# Appendix. Centre-of-mass dipole of an isotopically asymmetric molecular ion

## A.1 Conventions and result

Two nuclei A and B, with equal charges $Ze$ and masses $M_A<M_B$, lie at $\mathbf R_A$ and $\mathbf R_B$. They bind $N$ electrons of mass $m$ and charge $-e$ at positions $\mathbf r_i$. The net charge is $Q=(2Z-N)e$. Define

$$\mathbf R=\mathbf R_B-\mathbf R_A,\quad M_n=M_A+M_B,\quad M=M_n+Nm,\quad \mu=\frac{M_AM_B}{M_n},\quad \kappa=\frac{M_B-M_A}{2M_n}. \tag{A1}$$

The Hamiltonian is nonrelativistic and spin independent, with Coulomb potential energy $V$. For clamped nuclei its eigenstates $|n\rangle$ have energies $E_n(R)$, which include the nuclear repulsion. The state of interest, $\phi=|0\rangle$, is isolated: apart from spin it is nondegenerate, and a gap separates it from the other states at every $R$ considered.

The dipole of charges $q_k$ at $\mathbf x_k$ about a point $\mathbf O$ is $\sum_k q_k(\mathbf x_k-\mathbf O)$. Displacing $\mathbf O$ by $\mathbf a$ changes it by $-Q\mathbf a$, so an origin must be specified for an ion. We take the centre of mass. To leading order in the ratio of electron to nuclear mass, the dipole is

$$\mathbf d_0=-Q\kappa\,\mathbf R,\qquad |\mathbf d_0|=\frac{eR\,(M_B-M_A)}{2(M_A+M_B)}\quad\text{for }Q=e. \tag{A2}$$

For a cation it points towards the lighter nucleus.

## A.2 First route: coordinate transformation and parity

**Coordinates.** Refer the electrons to the bond midpoint $\mathbf G=(\mathbf R_A+\mathbf R_B)/2$, writing $\mathbf s_i=\mathbf r_i-\mathbf G$ and $\mathbf S=\sum_i\mathbf s_i$. Since $M_A\mathbf R_A+M_B\mathbf R_B=M_n(\mathbf G+\kappa\mathbf R)$, the centre of mass of all particles is

$$\mathbf X=\mathbf G+\frac{M_n\kappa\,\mathbf R+m\,\mathbf S}{M}. \tag{A3}$$

Let $\mathbf P$, $\mathbf P_R$ and $\mathbf p_i$ be conjugate to $\mathbf X$, $\mathbf R$ and $\mathbf s_i$, and put $\boldsymbol\Pi=\sum_i\mathbf p_i$. By the chain rule, the laboratory momenta of A, B and electron $i$ are

$$\frac{M_A}{M}\mathbf P-\mathbf P_R-\frac{\boldsymbol\Pi}{2},\qquad \frac{M_B}{M}\mathbf P+\mathbf P_R-\frac{\boldsymbol\Pi}{2},\qquad \frac{m}{M}\mathbf P+\mathbf p_i .$$

In the kinetic energy the cross terms between $\mathbf P$ and the internal momenta cancel. Using $1/M_A-1/M_B=2\kappa/\mu$, we obtain $H=P^2/2M+H_{\rm int}$ with

$$H_{\rm int}=H_{\rm el}+\frac{P_R^2}{2\mu}+\frac{\Pi^2}{8\mu}+\frac{\kappa}{\mu}\,\mathbf P_R\cdot\boldsymbol\Pi,\qquad H_{\rm el}=\sum_i\frac{p_i^2}{2m}+V(\mathbf R,\{\mathbf s_i\}). \tag{A4}$$

**Dipole operator.** About $\mathbf G$ the nuclei lie at $\mp\mathbf R/2$ and their contributions cancel, leaving the dipole $-e\mathbf S$. Moving the origin to $\mathbf X$ adds $-Q(\mathbf X-\mathbf G)$, so that

$$\hat{\mathbf d}=-Q\kappa\,\frac{M_n}{M}\,\mathbf R-\left(e+\frac{Qm}{M}\right)\mathbf S. \tag{A5}$$

A uniform electric field $\mathbf F$ adds $-\mathbf F\cdot(Q\mathbf X+\hat{\mathbf d})$ to $H$. The first part accelerates the ion as a whole. The second contains no centre-of-mass variable, so $\hat{\mathbf d}$ is the operator that couples the field to the internal motion.

**Parity.** Let $\mathcal I$ send every $\mathbf s_i$ to $-\mathbf s_i$ at fixed $\mathbf R$. The attraction of electron $i$ to the nuclei is

$$-\frac{Ze^2}{4\pi\varepsilon_0}\left(\frac1{|\mathbf s_i+\mathbf R/2|}+\frac1{|\mathbf s_i-\mathbf R/2|}\right),$$

and $\mathcal I$ interchanges its two terms. The repulsions and the electronic kinetic energy are unchanged, so $\mathcal I$ commutes with $H_{\rm el}$. The nondegenerate state $\phi$ therefore has a definite parity, and its density is symmetric about $\mathbf G$. Because $\mathbf S$ is odd, $\langle\phi|\mathbf S|\phi\rangle=0$.

For an adiabatic wavefunction $\Psi=\phi(\{\mathbf s_i\};\mathbf R)\,\chi(\mathbf R)$, the electronic average of (A5) is then

$$\mathbf d(\mathbf R)=-\frac{Q\,(M_B-M_A)}{2(M_A+M_B+Nm)}\,\mathbf R=\left(1-\frac{Nm}{M}\right)\mathbf d_0 . \tag{A6}$$

The limit $m/M\to0$ gives (A2). The factor $1-Nm/M$ arises because the electrons, centred on $\mathbf G$, draw the centre of mass towards the midpoint.

The adiabatic correction, the diagonal electronic element of the nuclear-mass terms in (A4), changes the potential that determines $\chi$. It alters the vibrational average of (A6) and leaves the function $\mathbf d(\mathbf R)$ unchanged. The last term of (A4) contributes nothing to this correction, since $\boldsymbol\Pi$ is odd while $\phi$ and $\nabla_{\mathbf R}\phi$ have the same parity.

## A.3 Second route: forces and torque in a uniform field

This route finds the force that a weak field exerts on each nucleus and identifies the dipole from the resulting torque.

**Effective charges.** Clamp the nuclei in the laboratory frame and add the interaction

$$W=-\mathbf F\cdot\Big[Ze(\mathbf R_A+\mathbf R_B)-e\sum_i\mathbf r_i\Big].$$

Let $U(\mathbf R_A,\mathbf R_B;\mathbf F)$ be the energy of the isolated state through first order in $\mathbf F$. The field-induced force on nucleus $\nu=A,B$ is $\mathsf q_\nu\mathbf F$, where

$$(\mathsf q_\nu)_{ab}=-\left.\frac{\partial^2U}{\partial R_{\nu a}\,\partial F_b}\right|_{\mathbf F=0} \tag{A7}$$

and $a,b$ label Cartesian components. These tensors include the force transmitted by the electrons. Three transformations determine them.

1. *Translation.* Shifting all particles by $\mathbf a$ leaves $V$ unchanged and adds the constant $-Q\mathbf F\cdot\mathbf a$ to $W$. Hence
$$U(\mathbf R_A+\mathbf a,\mathbf R_B+\mathbf a;\mathbf F)=U(\mathbf R_A,\mathbf R_B;\mathbf F)-Q\,\mathbf F\cdot\mathbf a .$$
Differentiation shows that each tensor depends on the positions through $\mathbf R$, and that $\mathsf q_A+\mathsf q_B=Q\,\mathsf 1$, with $\mathsf 1$ the unit tensor.

2. *Exchange.* The clamped Hamiltonian contains the equal nuclear charges and no nuclear mass. Thus $U$ is symmetric in $\mathbf R_A$ and $\mathbf R_B$, and $\mathsf q_A(\mathbf R)=\mathsf q_B(-\mathbf R)$.

3. *Space inversion.* Reversing all positions together with $\mathbf F$ preserves $U$. Each derivative in (A7) changes sign, so $\mathsf q_\nu(-\mathbf R)=\mathsf q_\nu(\mathbf R)$.

The last two relations make the tensors equal, and the first fixes their sum:

$$\mathsf q_A=\mathsf q_B=\frac Q2\,\mathsf 1 . \tag{A8}$$

**Nuclear motion.** Let the nuclei move on the surface $U$ with their bare masses. Newton's equations are

$$M_A\ddot{\mathbf R}_A=\nabla_{\mathbf R}E_0+\frac Q2\mathbf F,\qquad M_B\ddot{\mathbf R}_B=-\nabla_{\mathbf R}E_0+\frac Q2\mathbf F . \tag{A9}$$

Their sum states that the total force is $Q\mathbf F$. Dividing each by its mass and subtracting gives

$$\mu\ddot{\mathbf R}=-\nabla_{\mathbf R}E_0+\frac{\mu Q}{2}\left(\frac1{M_B}-\frac1{M_A}\right)\mathbf F=-\nabla_{\mathbf R}E_0-Q\kappa\,\mathbf F . \tag{A10}$$

The field drives the relative coordinate because equal forces give unequal masses different accelerations.

**Torque.** The nuclear angular momentum about the centre of mass is $\mathbf L=\mu\,\mathbf R\times\dot{\mathbf R}$. The force $-\nabla_{\mathbf R}E_0$ is central, so

$$\dot{\mathbf L}=-Q\kappa\,\mathbf R\times\mathbf F . \tag{A11}$$

For any system of charges, the torque of a uniform field about the centre of mass is $\sum_k(\mathbf x_k-\mathbf X)\times q_k\mathbf F=\mathbf d\times\mathbf F$. This torque equals the rate of change of the angular momentum about that point, even when the point accelerates. With electronic inertia omitted, the nuclei carry all the mass and angular momentum, so $\dot{\mathbf L}=\mathbf d\times\mathbf F$. Agreement with (A11) for every direction of $\mathbf F$ requires $\mathbf d=-Q\kappa\mathbf R$, which is (A2).

## A.4 Values

A mass ratio of 2 gives $\kappa=1/6$, and masses in the ratio 6:7 give $\kappa=1/26$. The table treats $^6\mathrm{Li}^7\mathrm{Li}^+$ and the nitrogen-plasma ion $^{14}\mathrm N^{15}\mathrm N^+$, both with $Q=e$. Each is modelled as an isolated state at an assumed bond length, so the dipoles are those of the models. A nuclear mass is taken as the given atomic mass minus $Zm$.

How large can the dipole become as the two masses move apart? The plot shows (A2) for $Q=e$ as $|\mathbf d_0|/eR=\kappa$, which first grows as $(M_B-M_A)/4M_A$ and then levels off towards $1/2$ as the centre of mass approaches the heavier nucleus. Both ions lie near the linear end, with $\kappa$ equal to 0.0172 for nitrogen and 0.0384 for lithium.

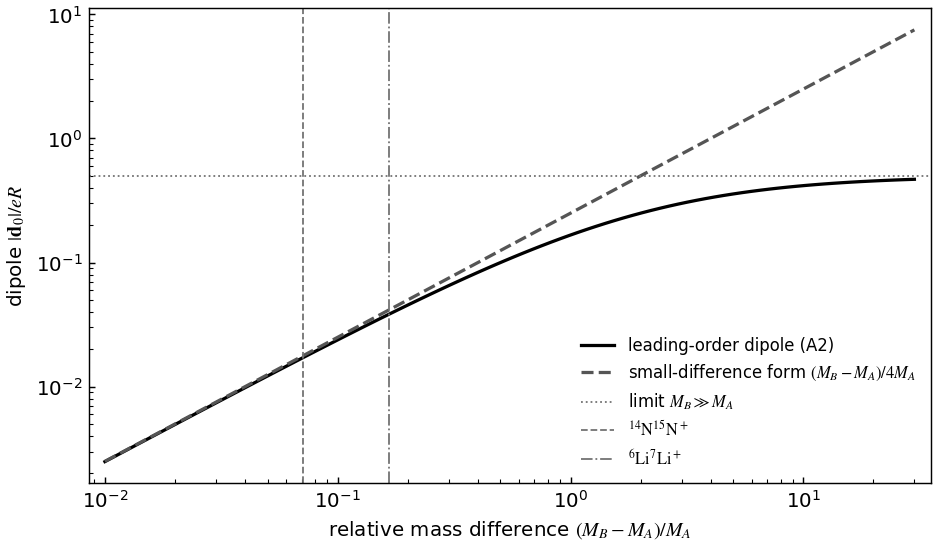

| Quantity | $^6\mathrm{Li}^7\mathrm{Li}^+$ | $^{14}\mathrm N^{15}\mathrm N^+$ |
|---|---|---|
| $Z$, $N$ | 3, 5 | 7, 13 |
| Atomic mass of A (amu) | 6.015123 | 14.003074 |
| Atomic mass of B (amu) | 7.016003 | 15.000109 |
| Assumed $R$ (Å) | 3.0 | 1.1 |
| $\kappa$ | 0.03841 | 0.01719 |
| Magnitude of $\mathbf d_0$ (debye) | 0.554 | 0.0908 |
| Fractional reduction $Nm/M$ in (A6) | 2.10 × 10⁻⁴ | 2.46 × 10⁻⁴ |

## A.5 What each route assumes

Both routes assume equal nuclear charges, the Hamiltonian of Section A.1 and an isolated electronic state. Neither needs the form of $\phi$ or of $E_0(R)$.

**First route.** Equations (A4) and (A5) follow from the change of coordinates without approximation. The step to (A6) assumes a wavefunction of definite parity under $\mathcal I$. It thus omits the non-adiabatic coupling by the last term of (A4), the one term that is odd.

To find the order of this omission, introduce $\mathbf R'=\mathbf R-\lambda\mathbf S$ and keep the $\mathbf s_i$. Then $\mathbf P_R=\mathbf P'$ and $\mathbf p_i=\mathbf p_i'-\lambda\mathbf P'$. The coefficient of $\mathbf P'\cdot\boldsymbol\Pi'$ in the kinetic energy becomes $\kappa/\mu-\lambda/m-N\lambda/4\mu$, which vanishes for

$$\lambda=\frac{\kappa m}{\mu+Nm/4}. \tag{A12}$$

The asymmetry now resides in the potential, which to first order in $\lambda$ is $V+\lambda\,\mathbf S\cdot\nabla_{\mathbf R}V$, evaluated at $\mathbf R'$. Treat the remaining, even, nuclear kinetic terms adiabatically. First-order perturbation theory at fixed $\mathbf R'$ gives

$$\langle\mathbf S\rangle=\lambda\boldsymbol\ell,\qquad \boldsymbol\ell=2\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|\mathbf S|n\rangle\langle n|\mathbf S\cdot\nabla_{\mathbf R}V|0\rangle}{E_0-E_n}. \tag{A13}$$

The sum, continuum included, runs over states of parity opposite to that of $\phi$. The length $\boldsymbol\ell$ is independent of the nuclear masses, and parity does not force it to vanish. For one electron on a line in the model potential $V=\tfrac12k_es^2+\tfrac12k_n(R-R_0)^2$, for example, (A13) gives $\ell=-k_n(R'-R_0)/k_e$.

Inserting (A13) into (A5) and expanding to first order in $m$ yields

$$\mathbf d=-Q\kappa\,\mathbf R'+\kappa\left(\frac{Nm}{M_n}\,Q\,\mathbf R'-\frac m\mu\,e\,\boldsymbol\ell\right). \tag{A14}$$

The shift of the centre of mass by the electrons and the non-adiabatic distortion of the density therefore enter at the same order. For $Q=e$ they have equal magnitude when $|\boldsymbol\ell|=N\mu R/M_n$, which is 3.73 Å in the lithium model. Equation (A6) contains the first of these corrections and omits the second.

**Second route.** This route assumes motion on a single surface, a response linear in the field, and electrons that follow the nuclei without contributing inertia. It gives (A2) with no term of order $m/M$. Adding a mass $Nm/2$ to each nucleus in (A9) turns $\kappa$ into $(M_B-M_A)/2M$ and reproduces (A6), but this equal sharing is a further premise. The classical treatment of the nuclei is inessential, because (A9)–(A11) also hold as Heisenberg equations for motion on $U$.

**Range of validity.** The expansion (A13) at fixed $\mathbf R'$ assumes that the electronic gaps $|E_n-E_0|$ are large compared with the vibrational and rotational spacings, and that $\lambda\,|\langle n|\mathbf S\cdot\nabla_{\mathbf R}V|0\rangle|\ll|E_n-E_0|$ for the states of opposite parity. Under these premises, (A14) shows that (A2) is the leading term for a singly charged ion when $Nm\ll M_n$ and $(m/\mu)|\boldsymbol\ell|\ll R$.